\section*{Dispersity of a monodisperse resist under random scission}

\subsection*{Question}

A positive-tone resist consists of linear chains that all have the molar mass $M_0$. Exposure deposits the energy $D$ per unit mass, uniformly through the resist, and cuts the chains at random.

\begin{enumerate}
\item[(a)] Express the mean number $x$ of cuts per original chain through the dose.
\item[(b)] Find the number-average molar mass $M_n$.
\item[(c)] Find the mass-average molar mass $M_w$.
\item[(d)] Derive the distribution of fragment lengths and use it to confirm (b) and (c).
\item[(e)] Find the dispersity $Q=M_w/M_n$ and prove that it rises steadily from 1 toward 2.
\item[(f)] Evaluate the results for narrow-distribution PMMA, treated as monodisperse, with $M_0=950$ kg/mol, a dose $D=20$ kJ/kg and an assumed absorbed energy $w=60$ eV per scission.
\end{enumerate}

\subsection*{Premises and conventions}

\begin{enumerate}
\item Scission is the sole reaction. No crosslinks form, no cut heals, and no mass leaves the resist.
\item The scission yield $G_s$ is the amount of cuts per absorbed energy, in mol/J. It does not depend on dose.
\item The position of each cut is uniformly distributed over the combined length of all original chains, independently of the other cuts.
\item A chain is a continuous line with uniform mass per length. Position along it is measured by a coordinate from 0 to 1, so a fragment of length $\ell$ has the molar mass $\ell M_0$.
\item The sample holds $N$ original chains and receives $K$ cuts. Averages are taken for $N\to\infty$ at fixed $x=K/N$.
\end{enumerate}

For fragments $j$ of molar mass $M_j$, the two averages are defined by
\begin{equation}
M_n=\frac{\sum_j M_j}{\sum_j 1},\qquad
M_w=\frac{\sum_j M_j^2}{\sum_j M_j}.
\end{equation}

\subsection*{Solution}

\paragraph{(a) Cuts per chain.}
A resist of mass $m$ absorbs the energy $Dm$. With the Avogadro constant $N_A$, the numbers of cuts and of original chains are
\begin{equation}
K=N_A G_s D m,\qquad N=\frac{N_A m}{M_0}.
\end{equation}
Their ratio is
\begin{equation}
x=\frac{K}{N}=G_s D M_0 .
\end{equation}
The units are (mol/J)(J/kg)(kg/mol), so $x$ is a pure number. If one cut costs the mean absorbed energy $w$, then one mole of cuts costs $N_A w$, and
\begin{equation}
G_s=\frac{1}{N_A w},\qquad x=\frac{D M_0}{N_A w}.
\end{equation}

\paragraph{(b) Number average.}
Two cuts coincide, or a cut meets a chain end, with probability zero, because positions are continuous. Each cut therefore turns one molecule into two and raises the number of molecules by one. After $K$ cuts there are $N+K=N(1+x)$ molecules. The sum of their molar masses is still $NM_0$, since no mass is lost. Hence
\begin{equation}
\frac{M_n}{M_0}=\frac{N}{N(1+x)}=\frac{1}{1+x}.
\end{equation}
This step needs the number of cuts but not their positions.

\paragraph{(c) Mass average.}
Let $\ell_j$ be the fragment lengths in the whole sample. Since $\sum_j\ell_j=N$, the definition of $M_w$ gives
\begin{equation}
\frac{M_w}{M_0}=\frac{S}{N},\qquad S=\sum_j \ell_j^2 .
\end{equation}

\emph{Step 1: the sum of squares as a pair probability.} Choose two points $u$ and $v$ on one original chain. They lie on the same fragment exactly when no cut falls between them. For a fragment of length $\ell_j$, the pairs $(u,v)$ with both points on it fill a square of area $\ell_j^2$. The contribution of one chain to $S$ is thus the area of all pairs $(u,v)$ in the unit square that are not separated by a cut. Its expected value is the integral of the probability that the pair is not separated.

\emph{Step 2: the probability of no cut.} A given cut falls on a chosen segment of length $\ell$ with probability $\ell/N$, because the combined length of all chains is $N$. The $K=xN$ cuts are independent, so the probability that all of them miss the segment is
\begin{equation}
\left(1-\frac{\ell}{N}\right)^{xN}\longrightarrow e^{-x\ell}
\qquad (N\to\infty).
\end{equation}

\emph{Step 3: the average over pairs.} The probabilities in Step 2 lie between 0 and 1, so dominated convergence permits the limit to be taken inside the integral. With $\langle S\rangle$ the expected value of $S$,
\begin{equation}
\lim_{N\to\infty}\frac{\langle S\rangle}{N}
=\int_0^1\!\!\int_0^1 e^{-x|u-v|}\,dv\,du .
\end{equation}
The integrand depends on the separation $\ell=|u-v|$ alone. For $v=u-\ell$, the point $u$ can range from $\ell$ to 1, an interval of length $1-\ell$. The case $v=u+\ell$ contributes equally. Therefore
\begin{equation}
\lim_{N\to\infty}\frac{\langle S\rangle}{N}
=2\int_0^1(1-\ell)e^{-x\ell}\,d\ell .
\end{equation}

\emph{Step 4: the integral.} For $x>0$, integration by parts gives
\begin{align}
\int_0^1(1-\ell)e^{-x\ell}\,d\ell
&=\left[-\frac{(1-\ell)e^{-x\ell}}{x}\right]_0^1
-\frac1x\int_0^1e^{-x\ell}\,d\ell\\
&=\frac1x-\frac{1-e^{-x}}{x^2}
=\frac{e^{-x}-1+x}{x^2}.
\end{align}

\emph{Step 5: from the expected value to the sample.} It remains to show that $S/N$ does not fluctuate in the limit. Removing a cut between neighbouring fragments of lengths $a$ and $b$ raises $S$ by
\begin{equation}
(a+b)^2-a^2-b^2=2ab\le\frac{(a+b)^2}{2}\le\frac12 ,
\end{equation}
since $a+b\le1$. Inserting a cut lowers $S$ by an amount between 0 and $1/2$ for the same reason. Moving one cut is a removal followed by an insertion, so it changes $S$ by at most $1/2$ in magnitude. The Efron--Stein inequality bounds the variance of a function of independent variables by half the sum of the mean squared changes when each variable in turn is replaced by an independent copy. Here it gives
\begin{equation}
\operatorname{Var}(S)\le\frac12\,K\left(\frac12\right)^2=\frac K8,
\qquad
\operatorname{Var}\!\left(\frac SN\right)\le\frac{x}{8N}\longrightarrow0 .
\end{equation}
By Chebyshev's inequality, $S/N$ converges in probability to its limiting expected value. The mass average is
\begin{equation}
\frac{M_w}{M_0}=\frac{2\left(e^{-x}-1+x\right)}{x^2}.
\end{equation}

\paragraph{(d) Fragment distribution.}
Let $f(\ell)\,d\ell$ be the expected number of fragments per original chain with lengths between $\ell$ and $\ell+d\ell$, for $0<\ell<1$. Two kinds of fragment contribute.

\emph{End fragments} contain one original chain end and are bounded by one cut. There are $K$ choices for this cut, and it falls in the required interval with probability $d\ell/N$. The other $K-1$ cuts must miss the length $\ell$. In the limit this gives $xe^{-x\ell}\,d\ell$ for each end, or $2xe^{-x\ell}\,d\ell$ for both.

\emph{Inner fragments} are bounded by two cuts. There are $K(K-1)$ ordered choices of a left and a right cut. The left cut falls in $da$ and the right cut in $d\ell$ with probability $da\,d\ell/N^2$, and the remaining $K-2$ cuts must miss the length $\ell$. Since
\begin{equation}
\frac{K(K-1)}{N^2}\left(1-\frac{\ell}{N}\right)^{K-2}
\longrightarrow x^2e^{-x\ell},
\end{equation}
and the left cut can lie anywhere from 0 to $1-\ell$, integration over $a$ gives $x^2(1-\ell)e^{-x\ell}\,d\ell$.

Adding both kinds,
\begin{equation}
f(\ell)=\left[2x+x^2(1-\ell)\right]e^{-x\ell}.
\end{equation}
In addition, a chain remains uncut, with $\ell=1$, with probability $e^{-x}$. This discrete part must be included in every moment.

To evaluate the moments, define $\varphi(\ell)=(1-\ell)e^{-x\ell}$. Differentiation gives
\begin{equation}
\varphi'(\ell)=-\left[1+x(1-\ell)\right]e^{-x\ell},\qquad
\varphi''(\ell)=f(\ell).
\end{equation}
The boundary values are $\varphi(0)=1$, $\varphi(1)=0$, $\varphi'(0)=-(1+x)$ and $\varphi'(1)=-e^{-x}$. Integrating by parts where needed,
\begin{align}
e^{-x}+\int_0^1 f\,d\ell
&=e^{-x}+\varphi'(1)-\varphi'(0)=1+x,\\
e^{-x}+\int_0^1\ell f\,d\ell
&=e^{-x}+\varphi'(1)-\varphi(1)+\varphi(0)=1,\\
e^{-x}+\int_0^1\ell^2f\,d\ell
&=e^{-x}+\varphi'(1)-2\varphi(1)+2\int_0^1\varphi\,d\ell
=2\int_0^1\varphi\,d\ell .
\end{align}
The first line is the number of molecules per original chain found in (b). The second expresses conservation of mass. The third is the integral found in (c). Both averages are confirmed.

\paragraph{(e) Dispersity.}
Dividing the result of (c) by that of (b),
\begin{equation}
Q=\frac{M_w}{M_n}=\frac{2(1+x)\left(e^{-x}-1+x\right)}{x^2}.
\end{equation}
Since $(1+x)(x-1)=x^2-1$, this can be rearranged as
\begin{equation}
Q=2-\frac{2\left[1-(1+x)e^{-x}\right]}{x^2}.
\end{equation}
Integration by parts also shows that
\begin{equation}
\int_0^1\ell e^{-x\ell}\,d\ell
=-\frac{e^{-x}}{x}+\frac{1-e^{-x}}{x^2}
=\frac{1-(1+x)e^{-x}}{x^2},
\end{equation}
and therefore
\begin{equation}
Q=2-2\int_0^1\ell e^{-x\ell}\,d\ell .
\end{equation}

\emph{Monotonic rise.} The integrand is smooth on a finite interval, so differentiation under the integral is allowed:
\begin{equation}
\frac{dQ}{dx}=2\int_0^1\ell^2e^{-x\ell}\,d\ell>0 .
\end{equation}

\emph{Start.} At $x=0$ the integral in $Q$ equals $1/2$, so $Q=1$, as required for uncut chains of equal length. Expanding the exponential and integrating term by term gives
\begin{equation}
Q=1+\frac{2x}{3}-\frac{x^2}{4}+O(x^3).
\end{equation}

\emph{Upper limit.} For $x>0$ the integral $\int_0^1\ell e^{-x\ell}\,d\ell$ is positive, so $Q<2$. The term $(1+x)e^{-x}$ is also positive, so the rearranged form of $Q$ gives
\begin{equation}
0<2-Q<\frac{2}{x^2}.
\end{equation}
Thus $Q\to2$ as $x\to\infty$. Because $Q$ is continuous and strictly increasing, each value between 1 and 2 corresponds to one value of $x$.

The dispersity rises most steeply at the first cuts and then flattens below its upper limit of 2. The figure shows $Q$ against the mean number $x$ of cuts per original chain; no other parameter enters.

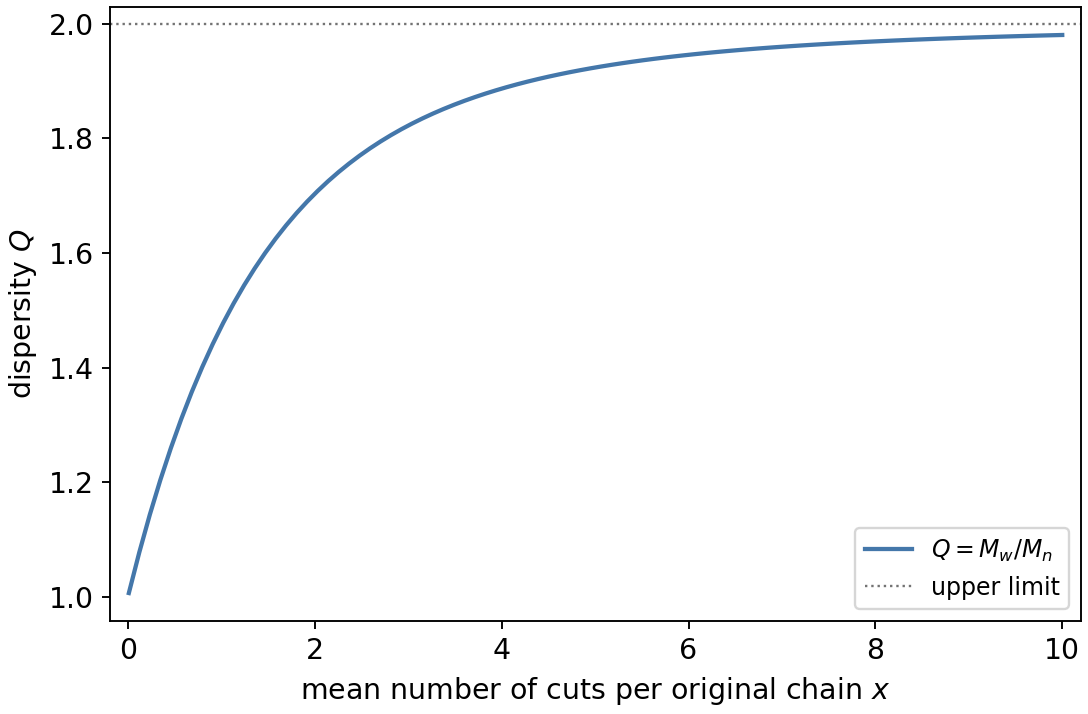

\paragraph{(f) Numerical illustration.}
The energy absorbed per original chain is
\begin{equation}
\frac{DM_0}{N_A}=196.9\ \mathrm{eV}.
\end{equation}
Division by the assumed $w=60$ eV per scission gives
\begin{equation}
x=3.282.
\end{equation}
The two averages follow from (b) and (c):
\begin{align}
M_n&=\frac{M_0}{1+x}=221.9\ \mathrm{kg/mol},\\
M_w&=\frac{2M_0\left(e^{-x}-1+x\right)}{x^2}
=409.1\ \mathrm{kg/mol}.
\end{align}
Their ratio is the dispersity,
\begin{equation}
Q=\frac{M_w}{M_n}=1.844.
\end{equation}
A fraction $e^{-x}=0.0376$ of the original chains remains uncut. These values belong to the model with the assumed $w$; a different $w$ changes $x$ in inverse proportion, while the relation between $Q$ and $x$ stays the same.